\section*{Forward-recovery peak of a diode under a current ramp}

\paragraph{Conventions.} I work in one dimension. A lightly doped n-type region of length $W$ and cross-section $A$ lies between a p$^+$ contact at $x=0$ and an n$^+$ contact at $x=W$. Positive current $I$ flows from p$^+$ to n$^+$, and $q>0$ is the elementary charge. The region holds a uniform electron density $n_0$ before the pulse; its initial hole density is set to zero. I write $\mu_n$ and $\mu_p$ for the mobilities, both taken as constant, and $\mu=\mu_n+\mu_p$. The voltage $V$ is the ohmic drop across the region. Junction voltages and voltages due to diffusion are left out of it. The region stays neutral, so excess electrons and excess holes have the same density $p(x,t)$, and displacement current is set to zero.

\subsection*{Problem 1: charge delivered by the ramp}

The current is $I=at$ from $t=0$, when the region holds no excess carriers. At $x=0$ holes carry the whole current, and at $x=W$ electrons carry the whole current. Find the stored hole charge $Q(t)$ without recombination. Then bound the fraction of it that a carrier lifetime $\tau$ removes.

\paragraph{Solution.} I integrate the hole continuity equation over the region. With $I_p$ the hole current and no recombination,
\begin{equation}
\frac{dQ}{dt}=I_p(0)-I_p(W)=I-0=at,
\qquad Q=qA\int_0^W p\,dx .
\end{equation}
Starting from $Q(0)=0$, this gives
\begin{equation}
Q(t)=\frac{a t^2}{2}.
\label{eq:Q}
\end{equation}
The same charge is stored as excess electrons, which enter at the other contact. $Q$ counts each pair once.

With a lifetime $\tau$ the balance becomes $dQ_\tau/dt=at-Q_\tau/\tau$. Its solution from an empty region is
\begin{equation}
Q_\tau=\int_0^t a t'\,e^{-(t-t')/\tau}\,dt'
= a\tau^2\left(\frac{t}{\tau}-1+e^{-t/\tau}\right).
\end{equation}
I set $y=t/\tau$ and use $e^{-y}\ge 1-y+y^2/2-y^3/6$ for $y\ge0$. The lost fraction then obeys
\begin{equation}
1-\frac{Q_\tau}{Q}=1-\frac{2(y-1+e^{-y})}{y^2}\le \frac{t}{3\tau}.
\label{eq:loss}
\end{equation}
So the condition for dropping recombination up to time $t$ is $t\ll 3\tau$.

\subsection*{Problem 2: conductance with stored charge}

Take the excess density as uniform in $x$. Express the conductance $G$ of the region through $Q$ and the initial resistance $R_0$.

\paragraph{Solution.} Before the pulse, electrons of density $n_0$ carry the current, so
\begin{equation}
\frac1{R_0}=\frac{qA\mu_n n_0}{W}.
\label{eq:R0}
\end{equation}
The uniform excess density is $p=Q/(qAW)$. Electrons then have density $n_0+p$ and holes have density $p$. Both drift currents run in the same direction and add:
\begin{equation}
G=\frac{qA}{W}\left[\mu_n(n_0+p)+\mu_p p\right]
=\frac1{R_0}+\frac{\mu Q}{W^2}.
\label{eq:G}
\end{equation}
The area has dropped out of the second term. A given charge spread over a larger area is more dilute, and the larger area makes up for it. The length enters squared: one factor $W$ dilutes the charge, and the other lengthens the current path.

\subsection*{Problem 3: the voltage and its peak}

Combine the two results into $V(t)$. Find the time and height of its maximum, and the behaviour on either side.

\paragraph{Solution.} I insert \eqref{eq:Q} into \eqref{eq:G} and divide the current by the conductance:
\begin{equation}
V(t)=\frac{at}{\dfrac1{R_0}+\dfrac{\mu a t^2}{2W^2}} .
\label{eq:V}
\end{equation}
The derivative is
\begin{equation}
\frac{dV}{dt}=\frac{a}{G^2}\left(\frac1{R_0}-\frac{\mu a t^2}{2W^2}\right).
\end{equation}
It is positive until the added conductance equals the initial one, and negative afterwards. The maximum therefore lies at
\begin{equation}
t_p=W\sqrt{\frac{2}{\mu a R_0}} .
\label{eq:tp}
\end{equation}
There the total conductance is $2/R_0$, so the resistance has fallen to $R_0/2$. The peak voltage is
\begin{equation}
V_p=\frac{aR_0t_p}{2}=W\sqrt{\frac{aR_0}{2\mu}} .
\label{eq:Vp}
\end{equation}

With $s=t/t_p$ all parameters collect in two scales:
\begin{equation}
\frac{V}{V_p}=\frac{2s}{1+s^2}.
\label{eq:shape}
\end{equation}
The inequality $(1-s)^2\ge0$ shows again that the right side never exceeds 1 and reaches it at $s=1$.

For $s\ll1$ the voltage follows the unmodulated resistor, $V\approx aR_0t$. For $s\gg1$ it falls as
\begin{equation}
V\approx\frac{2V_p}{s}=\frac{2W^2}{\mu t},
\end{equation}
and both the ramp rate and the initial resistance have cancelled. A doubled ramp rate raises the peak by a factor $\sqrt2$ and brings it forward by the same factor.

\subsection*{Problem 4: how far the carriers drift before the peak}

I want to know whether drift can spread the injected carriers over the region by the time $t_p$. Use the field $V/W$ that belongs to the uniform profile.

\paragraph{Solution.} An electron and a hole drift towards each other with relative speed $\mu V/W$. Up to the peak their relative displacement is
\begin{equation}
\ell=\frac{\mu}{W}\int_0^{t_p}V\,dt
=\frac{\mu V_pt_p}{W}\int_0^1\frac{2s}{1+s^2}\,ds
=\frac{\mu V_pt_p}{W}\ln2 .
\end{equation}
The product of \eqref{eq:tp} and \eqref{eq:Vp} is
\begin{equation}
V_pt_p=\frac{W^2}{\mu},
\label{eq:product}
\end{equation}
and so
\begin{equation}
\ell=W\ln2<W .
\end{equation}
A hole that starts at $x=0$ and an electron that starts at $x=W$, both at $t=0$, have not met when the voltage peaks. The hole itself has covered the share $\mu_p/\mu$ of this displacement,
\begin{equation}
x_h=\frac{\mu_p}{\mu}\,W\ln2 ,
\label{eq:xh}
\end{equation}
and holes that entered later have covered less.

No parameter of the diode or the pulse can be chosen to change the factor $\ln 2$. Drift alone thus does not produce the uniform profile by $t_p$. Uniformity is a separate premise of \eqref{eq:V}, and I have to find out what survives without it.

\subsection*{Problem 5: the peak for an arbitrary profile}

Let the excess density $p(x,t)\ge0$ have any shape. Show that $V_p$ is then a lower bound on the peak of the ohmic voltage. Evaluate the peak for a profile that falls linearly to zero at the n$^+$ contact.

\paragraph{Solution.} The local conductivity is $\sigma=\sigma_0+q\mu p$ with $\sigma_0=q\mu_nn_0$. Its integral depends on the charge and not on the shape:
\begin{equation}
\int_0^W\sigma\,dx=\sigma_0W+\frac{\mu Q}{A}.
\end{equation}
The slices of the region are in series, so the resistance is $R=A^{-1}\int_0^W dx/\sigma$. The Cauchy--Schwarz inequality, applied to $\sqrt\sigma$ and $1/\sqrt\sigma$, gives
\begin{equation}
W^2\le\int_0^W\sigma\,dx\int_0^W\frac{dx}{\sigma},
\qquad\text{so}\qquad
R\ge\frac{1}{\dfrac1{R_0}+\dfrac{\mu Q}{W^2}} .
\label{eq:bound}
\end{equation}
Equality holds for constant $\sigma$. Of all profiles with the same charge, the uniform one has the lowest resistance.

I evaluate \eqref{eq:bound} at the time $t_p$. The voltage there is at least $V_p$, and the maximum over time is at least the value at $t_p$. Hence
\begin{equation}
\max_t V(t)\ge W\sqrt{\frac{aR_0}{2\mu}}
\label{eq:lower}
\end{equation}
for every profile, provided that the ramp lasts at least until $t_p$. Recombination lowers $Q$ below $at^2/2$. This raises the right side of \eqref{eq:bound}, so the bound \eqref{eq:lower} survives it as well.

For the linear profile I write $p=2\bar p\,(1-x/W)$ with mean $\bar p=Q/(qAW)$. The mean added conductivity, in units of $\sigma_0$, is $s^2$, because it equals 1 at $t_p$ and grows as $t^2$. With $\xi=x/W$,
\begin{equation}
\frac{R}{R_0}=\int_0^1\frac{d\xi}{1+2s^2(1-\xi)}=\frac{\ln(1+2s^2)}{2s^2}.
\end{equation}
The current is $at_ps$, and $aR_0t_p=2V_p$ by \eqref{eq:Vp}. The voltage becomes
\begin{equation}
\frac{V_{\rm lin}}{V_p}=\frac{\ln(1+2s^2)}{s}.
\label{eq:lin}
\end{equation}
At $s=1$ this is $\ln3$, which exceeds 1 as the bound demands. The maximum satisfies
\begin{equation}
\frac{4s^2}{1+2s^2}=\ln(1+2s^2).
\end{equation}
To count the roots I set $u=2s^2$ and consider $h(u)=2u/(1+u)-\ln(1+u)$. It starts at $h(0)=0$, and $h'(u)=(1-u)/(1+u)^2$. So $h$ rises until $u=1$ and then falls without limit, which leaves one positive root. It lies at $s=$ 1.40, and the peak there is 1.14 times $V_p$. The linear profile delays the peak and raises it.

The voltage of the linear profile lies above that of the uniform one throughout the ramp, with the two curves merging towards $t=0$. Plotted are \eqref{eq:shape} and \eqref{eq:lin} against $t/t_p$, for the same stored charge and without recombination. In these scaled variables no parameter of the diode or the pulse is left to fix.

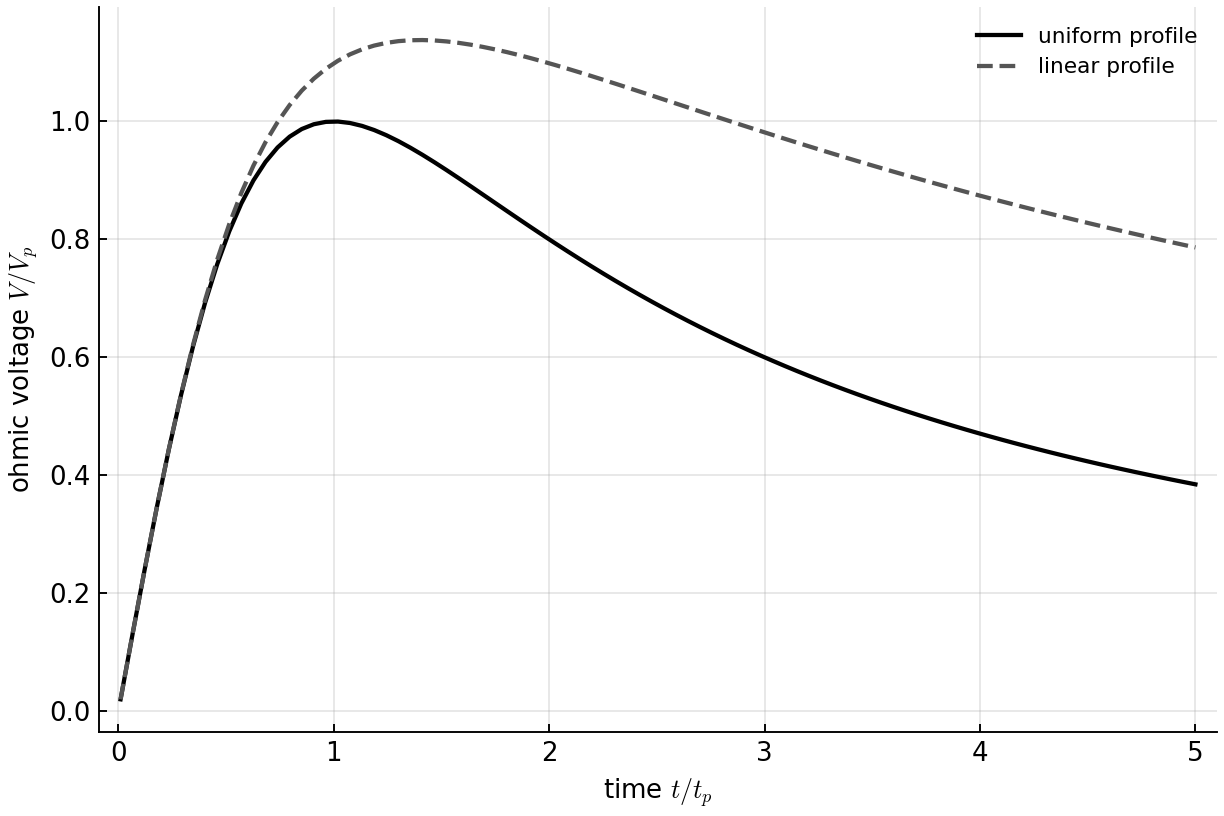

\subsection*{Problem 6: dependence on doping and length}

The initial resistance itself contains $W$. Rewrite the peak in terms of $n_0$, $A$ and $W$. Find the excess density at the peak of the uniform model, and the length at which $V_p$ reaches a chosen limit $V_b$.

\paragraph{Solution.} I put $R_0=W/(qA\mu_nn_0)$ from \eqref{eq:R0} into \eqref{eq:tp} and \eqref{eq:Vp}:
\begin{equation}
t_p=\sqrt{\frac{2qA\mu_nn_0W}{\mu a}},
\qquad
V_p=\sqrt{\frac{aW^3}{2qA\,n_0\,\mu_n\mu}} .
\label{eq:doped}
\end{equation}
At fixed doping and area the peak grows as $W^{3/2}$.

The charge at the peak is $at_p^2/2$. Divided by $qAW$ it gives the excess density
\begin{equation}
p(t_p)=\frac{\mu_n}{\mu}\,n_0 .
\label{eq:pp}
\end{equation}
The ramp rate has cancelled. A faster ramp reaches this density sooner, but at a higher current, and that is why its peak is higher.

Solving $V_p=V_b$ for the length yields
\begin{equation}
W_b=\left(\frac{2qA\,n_0\,\mu_n\mu\,V_b^2}{a}\right)^{1/3}.
\label{eq:Wb}
\end{equation}
By \eqref{eq:lower}, a region longer than $W_b$ has an ohmic peak above $V_b$ whatever the profile. The condition $W\le W_b$ is therefore necessary for staying within the limit. It is not sufficient, since the linear profile at $W=W_b$ already exceeds $V_b$.

\subsection*{Problem 7: a protection diode under a human-body pulse}

The leading edge of a human-body-model discharge drives a model protection diode with a ramp of 0.1 A/ns. I assume that the ramp stays linear for 10 ns. The diode parameters are also assumed: length 5000 nm, cross-section 10⁻⁵ cm$^2$, electron density 10¹⁵ cm$^{-3}$, mobilities $\mu_n=$ 1000 and $\mu_p=$ 400 cm$^2$/(V\,s), and lifetime 1000 ns. Find the peak voltage, its time and the course around it. Check the premises on recombination and ramp duration. Then find the longest region compatible with an assumed limit of 1 V on the ohmic drop.

\paragraph{Solution.} The initial resistance from \eqref{eq:R0} is 312 $\Omega$, and the summed mobility is 1400 cm$^2$/(V\,s). Equations \eqref{eq:tp} and \eqref{eq:Vp} then give
\begin{itemize}
\item peak time $t_p$: 0.107 ns,
\item peak voltage $V_p$: 1.67 V,
\item current at the peak: 0.0107 A,
\item excess density at the peak, from \eqref{eq:pp}: 7.14 × 10¹⁴ cm$^{-3}$.
\end{itemize}

I tabulate \eqref{eq:V} at four times, together with the resistance $V/I$:

\begin{center}
\begin{tabular}{ccccc}
$t/t_p$ & $t$ (ns) & $I$ (A) & $V$ (V) & $V/I$ ($\Omega$)\\
\hline
$1/2$ & 0.0535 & 0.00535 & 1.34 & 250\\
1 & 0.107 & 0.0107 & 1.67 & 156\\
2 & 0.214 & 0.0214 & 1.34 & 62.4\\
4 & 0.428 & 0.0428 & 0.786 & 18.4\\
\end{tabular}
\end{center}

The voltages at half and at twice the peak time agree, because \eqref{eq:shape} is unchanged when $s$ is replaced by $1/s$. The current keeps rising through the whole table while the voltage turns over.

Next I check the premises. By \eqref{eq:loss} recombination removes at most a fraction 3.57 × 10⁻⁵ of the charge up to $t_p$. The peak also falls within the linear part of the pulse, since $t_p$ is shorter than the assumed ramp duration.

Uniformity is the premise that drift does not supply. From \eqref{eq:xh} the first holes have drifted 990 nm by $t_p$, out of a length of 5000 nm. I therefore read 1.67 V as the lower bound \eqref{eq:lower} on the ohmic peak. If the charge followed the linear profile of \eqref{eq:lin}, the peak would be 1.90 V, reached at 0.150 ns.

For the limit of 1 V, \eqref{eq:Wb} gives $W_b=$ 3550 nm. The assumed region is longer than this, so it breaks the limit for every charge profile. At the same doping and area it would have to be shortened at least to $W_b$. With the linear profile, a region of length $W_b$ would still peak at 1.14 V. Since that peak also scales as $W^{3/2}$, the linear profile meets the limit at the shorter length $W_b$ divided by the $2/3$ power of 1.14, which is 3260 nm.

All these numbers belong to the model diode with its assumed parameters. They hold for constant mobilities, a neutral region and a voltage counted without the junctions.